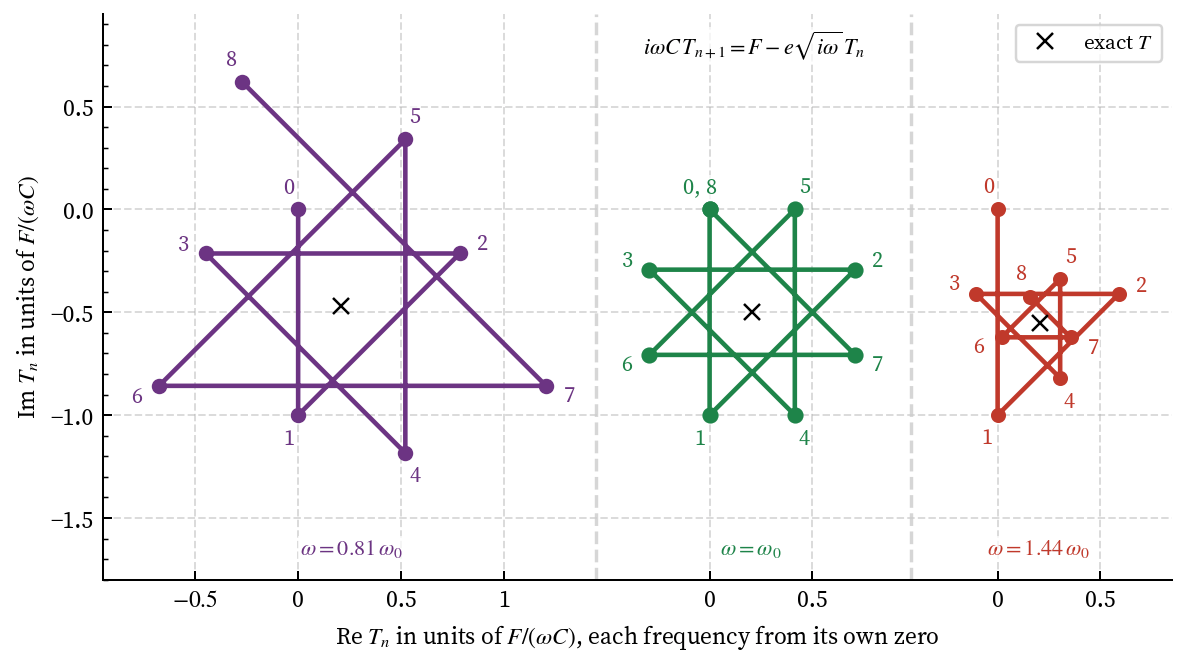

**Prediction: put the film on a layer that conducts heat but stores none, and the green star becomes a square.**

Follow the film through the iteration. A laser supplies it with flux of amplitude $F$ at angular frequency $\omega$. The film has a uniform temperature and heat capacity $C$ per area, and lies in perfect contact on a thick substrate of effusivity $e$, with one-dimensional heat flow. Each point is a trial complex amplitude $T_n$, not a moment in time: the last trial fixes the substrate's share of the flux, and the film must store the rest.

Look at green point 1, between the lines to 0 and 2. Reversing the arriving step and multiplying it by $e\sqrt{i\omega}/(i\omega C)$ gives the departing one. The tip angle is therefore the phase by which storage flux leads substrate flux at equal film temperature. The purple and red tips are equally sharp, so this lead doesn't depend on frequency.

Now replace the substrate by the storage-free layer, backed by an ideal heat sink. Choose its conductance per area as $G=e\sqrt{\omega_0}$, with $\omega_0=e^2/C^2$, so that the green steps keep their length. The layer's flux is in phase with the film temperature, while storage still leads by $90^\circ$. Every tip must open to a right angle.

At $\omega_0$, in the plotted units, the film's trials become

$$0\;\to\;-i\;\to\;1-i\;\to\;1\;\to\;0 .$$

Point 4 lands on point 0, and point 8 lands there again. The cross slides right at unchanged height to $0.5-0.5i$: the film now lags the flux by $45^\circ$.

With the same $G$, the side panels should become right-angled spirals. Successive steps scale by $G/(\omega C)=\omega_0/\omega$ instead of $\sqrt{\omega_0/\omega}$, so purple should unwind faster, by 1.23 per step, and red should close in faster, by 0.69.